Tin build-up on a growing GeSn film: when does the floating tin reach droplet coverage?

Student: The tin supply is 15 percent of a layer. How can a surface fed with so little tin per layer ever carry enough for droplets?

Lecturer: By keeping most of it. Let x₀ be the tin supplied while one crystal layer grows, and R the fraction of the mobile tin that rides onto the new layer. We start on a tin-free surface. If droplets are taken to start at a tin coverage c, that coverage is reached after

n* = ln[1 − c(1 − R)/(R x₀)] / ln R

layers, provided x₀ > c(1 − R)/R. If x₀ ≤ c(1 − R)/R, it is never reached.

Student: Before any algebra, what is counted, and when?

Lecturer: Coverages are in monolayers, and one monolayer is one atom per site of a crystal layer. Step n grows layer n. During the step, x₀ monolayers of tin arrive and join the tin already floating on the surface. When the layer closes, the fraction R of this pool moves on top of it, and the fraction 1 − R is buried in it. Buried tin stays where it is, and no tin desorbs. I write sₙ for the floating tin just after layer n has closed, so s₀ = 0. The ranges are 0 < R < 1, 0 < x₀ ≤ 1 and c > 0.

Student: And the numbers?

Lecturer: The supply is x₀ = 0.15, and R = 0.98. For the droplet threshold I use an assumed c = 1 monolayer, and for the thickness of one layer an assumed d = 0.14 nm. The layer count and the thickness therefore belong to this model.

Student: Is x₀ the tin share of all arriving atoms?

Lecturer: No, it is tin per site of the crystal layer. Germanium fills whatever sites the buried tin leaves free. The difference matters at the start: in the first step (1 − R)x₀ of tin is buried, so 1 − (1 − R)x₀ of germanium arrives. The arriving total is 1 + R x₀, and the tin share of it is x₀/(1 + R x₀), here 13.1 percent.

FIRST DERIVATION: A BUDGET FOR THE WHOLE POOL

Lecturer: Just before layer n closes, the pool holds the old floating tin plus the new supply, sₙ₋₁ + x₀. The fraction R of it survives:

sₙ = R(sₙ₋₁ + x₀).

Student: Why is the new supply multiplied by R as well? It has just arrived.

Lecturer: Because it is mobile when the layer closes, and the model applies R to all mobile tin. The first layer shows the consequence: s₁ = R x₀, not x₀.

Now look for a coverage S that the step leaves unchanged:

S = R(S + x₀)
S(1 − R) = R x₀
S = R x₀/(1 − R).

Subtract the budget for sₙ from the budget for S. The supply cancels:

S − sₙ = R(S − sₙ₋₁).

Each layer multiplies the remaining gap by R. The first gap is S − s₀ = S, so after n layers

S − sₙ = S Rⁿ
sₙ = S(1 − Rⁿ).

Student: So S is a ceiling?

Lecturer: Yes. Since 0 < R < 1, the term Rⁿ is positive and falls towards zero. Hence sₙ rises with every layer, tends to S, and stays below S at every finite n. For our values S = 7.35 monolayers.

Student: Then I set sₙ = c and solve.

Lecturer: Do it in steps, and watch the sign of the logarithms:

S(1 − Rⁿ) = c
Rⁿ = 1 − c/S
n ln R = ln(1 − c/S)
n* = ln(1 − c/S)/ln R.

With c/S = c(1 − R)/(R x₀) this is the stated result. For c < S the argument 1 − c/S lies between 0 and 1, so both logarithms are negative and n* is positive.

Student: What if c equals S? The surface gets as close to c as I like.

Lecturer: Close, but sₙ < S = c at every finite n, so the threshold is not reached. For c > S the ceiling itself lies below the threshold. Both cases together read R x₀/(1 − R) ≤ c, or

x₀ ≤ c(1 − R)/R.

Here the right-hand side is 2.04 percent of a layer. The supply of 15 percent lies above it, so the threshold is reached.

The floating tin sₙ = S(1 − Rⁿ) is plotted against the number of closed layers, drawn as a continuous curve for four supplies x₀ at fixed R = 0.98, with the threshold c = 1 monolayer as a horizontal line. The three larger supplies cross the line, and the smaller the supply, the later the crossing. The smallest supply lies below c(1 − R)/R, and its curve levels off under the line.

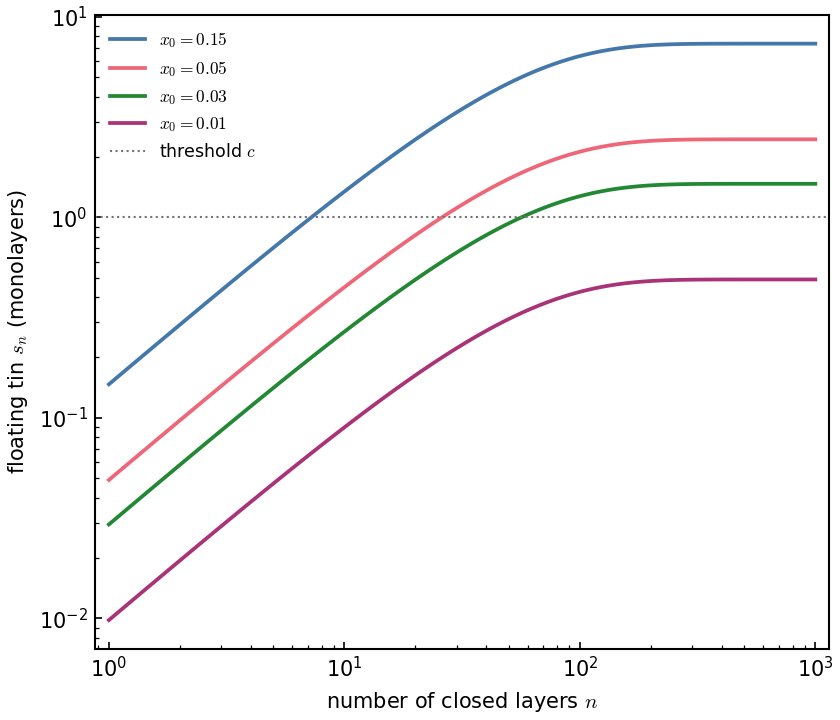

Student: I get n* = 7.24. There is no such thing as a fraction of a closed layer.

Lecturer: Right. The number n* marks where the curve S(1 − Rⁿ), continued to real n, crosses c. Because sₙ rises with n, the first closed layer with sₙ ≥ c is n* rounded up to a whole number, N = 8. The values on either side confirm it:

after layer 7: 0.969 monolayers
after layer 8: 1.10 monolayers.

The film thickness at that point is N d = 1.12 nm.

SECOND DERIVATION: THE HISTORIES OF SINGLE ATOMS

Student: The first route rests on the step budget. Can I get the result without writing a budget at all?

Lecturer: Follow single tin atoms. Suppose that at each closing of a layer, a mobile atom rides up with probability R and is buried with probability 1 − R, whatever happened to it before. Take an atom that arrived during step k. How many closings has it faced once layer n is complete?

Student: n − k?

Lecturer: One more. It faces the closing of layer k itself, then those of layers k + 1 up to n. That makes n − k + 1 closings, and the probability that it still floats is Rⁿ⁻ᵏ⁺¹.

Each step supplied x₀ monolayers. Add the expected survivors of all steps:

sₙ = x₀ Σ Rⁿ⁻ᵏ⁺¹, with k from 1 to n.

Put j = n − k + 1. As k runs from 1 to n, j runs from n down to 1:

sₙ = x₀(R + R² + … + Rⁿ).

Student: Now you quote the geometric series.

Lecturer: We can sum it here. Call the bracket G. Then

G = R + R² + … + Rⁿ
R G = R² + R³ + … + Rⁿ⁺¹
G − R G = R − Rⁿ⁺¹
G = R(1 − Rⁿ)/(1 − R).

The threshold requires x₀ G = c, that is

R x₀(1 − Rⁿ) = c(1 − R)
1 − Rⁿ = c(1 − R)/(R x₀)
Rⁿ = 1 − c(1 − R)/(R x₀).

A solution with finite n requires a positive right-hand side, hence x₀ > c(1 − R)/R. Taking logarithms then gives

n* = ln[1 − c(1 − R)/(R x₀)] / ln R.

Student: Does the ceiling have a meaning in this picture?

Lecturer: Yes. An atom rides exactly t layers and is then buried with probability (1 − R)Rᵗ. The probability that it rides at least j layers is Rʲ. Adding these probabilities over all j ≥ 1 gives the mean number of layers ridden:

R + R² + R³ + … = R/(1 − R).

For R = 0.98 the mean ride is 49 layers. The ceiling is the supply per layer times the mean ride, x₀R/(1 − R).

Student: You derived an expected coverage. A real surface has one coverage, not an average.

Lecturer: Take a surface with M sites per layer, with M x₀ atoms arriving in each step, and let the atoms behave independently. An atom that has faced j closings contributes Rʲ(1 − Rʲ) to the variance of the number still floating. Dividing the number by M divides the variance by M²:

variance of the coverage = (x₀/M) Σ Rʲ(1 − Rʲ), with j from 1 to n.

Since 1 − Rʲ < 1, this is less than sₙ/M. For fixed n it tends to zero as M grows, so the coverage of a large surface converges to the expected value.

OBJECTIONS TO THE RESULT

Student: With R so close to 1, why not drop the burial and say that c/x₀ layers are enough?

Lecturer: Test it. As R → 1, the numerator of n* tends to zero as −c(1 − R)/x₀ and the denominator as −(1 − R). The ratio tends to c/x₀, so your estimate is the correct limit. Here it gives 6.67, which rounds up to 7 layers. The full formula gives 7.24, which rounds up to 8. The burial costs one more layer.

Student: Could I replace the steps by a rate equation? The gain per layer is sₙ − sₙ₋₁ = R x₀ − (1 − R)sₙ₋₁, so I would write

ds/dn = R x₀ − (1 − R)s.

Lecturer: With s(0) = 0 its solution is s = S(1 − e^(−(1 − R)n)). The ceiling is right, but the approach to it is not. Your equation reaches c at

n = −ln(1 − c/S)/(1 − R),

which is n* multiplied by −ln R/(1 − R). That factor exceeds 1 for 0 < R < 1, because −ln R > 1 − R there. Your crossing comes late, at 7.31 instead of 7.24.

Student: Can the rate equation be repaired?

Lecturer: Write ds/dn = (−ln R)(S − s). Its solution with s(0) = 0 is S(1 − Rⁿ), which agrees with the step model at every whole n.

Student: Here is another worry. You count the tin after the layer has closed. Just before closing, the surface carries more.

Lecturer: It carries sₙ₋₁ + x₀, which the budget makes equal to sₙ/R. If droplets are judged at that moment, the condition becomes sₙ = R c. Replace c by R c in the result:

n = ln[1 − c(1 − R)/x₀] / ln R, provided x₀ > c(1 − R).

This gives 7.08, and rounding up again leads to layer 8. The two conventions differ in the formula but agree on the layer for these values.

Student: If so much tin floats, where is the tin in the crystal?

Lecturer: Layer n buries the fraction 1 − R of its pool:

yₙ = (1 − R)(sₙ₋₁ + x₀) = (1 − R)sₙ/R = x₀(1 − Rⁿ).

The tin content of the layers starts low and climbs towards x₀. It stays below x₀ ≤ 1, so there is room for germanium in every layer. Some values, with sₙ in monolayers and yₙ in percent of the layer's sites:

n = 1: sₙ = 0.147, yₙ = 0.300
n = 4: sₙ = 0.571, yₙ = 1.16
n = 8: sₙ = 1.10, yₙ = 2.24

Student: Does the tin add up?

Lecturer: Sum the buried amounts:

y₁ + … + yₙ = n x₀ − x₀(R + … + Rⁿ) = n x₀ − sₙ.

Supply equals buried plus floating tin. At layer 8, 1.20 monolayers have been supplied, 1.10 float and 0.103 are buried.

Student: Suppose I want a film of 100 layers that stays below the threshold throughout. Must I go below the supply at which c is never reached?

Lecturer: That would be sufficient, but it asks for more than you need. Since sₙ rises with n, it is enough that the last layer satisfies sₙ < c:

x₀ < c(1 − R)/[R(1 − Rⁿ)].

For n = 100 the bound is 2.35 percent, against 2.04 percent for a film of unlimited thickness.

Student: And if I insist on the original supply, could a smaller R save me?

Lecturer: Solve the no-droplet condition for R:

R x₀ ≤ c(1 − R)
R(c + x₀) ≤ c
R ≤ c/(c + x₀).

With x₀ = 0.15 and the assumed c, the threshold is never reached if R is at most 0.870.

WHAT EACH ROUTE ASSUMES

Student: Both routes end in the same formula. Do they really use different premises?

Lecturer: They share these: a tin-free start, a constant supply x₀, the same R at every layer and every coverage up to c, no desorption, no return of buried tin, and a fixed threshold c judged after the layer has closed.

The first route adds a statement about the pool: the fraction R of its total amount survives each closing. It does not ask which atoms survive. Suppose the oldest atoms were buried first. As long as they made up the fraction 1 − R of the pool, the budget and the result would stand.

Student: But the second route would fail for that rule?

Lecturer: Its survival probability Rⁿ⁻ᵏ⁺¹ would fail, because the chance of burial would depend on age. The second route assumes that every mobile atom has the same probability R at each closing, regardless of its history. It also identifies the coverage with its expected value, which we justified for independent atoms on a large surface.

Student: Where does each route use the constant supply?

Lecturer: The first uses it to define one ceiling S for all steps. The second uses it to take x₀ out of the sum. If the supply in step k is xₖ, the atom histories still give

sₙ = Σ xₖ Rⁿ⁻ᵏ⁺¹, with k from 1 to n,

and the threshold is then found by evaluating this sum layer by layer. With constant supply, both routes return S(1 − Rⁿ), and with it the same n*.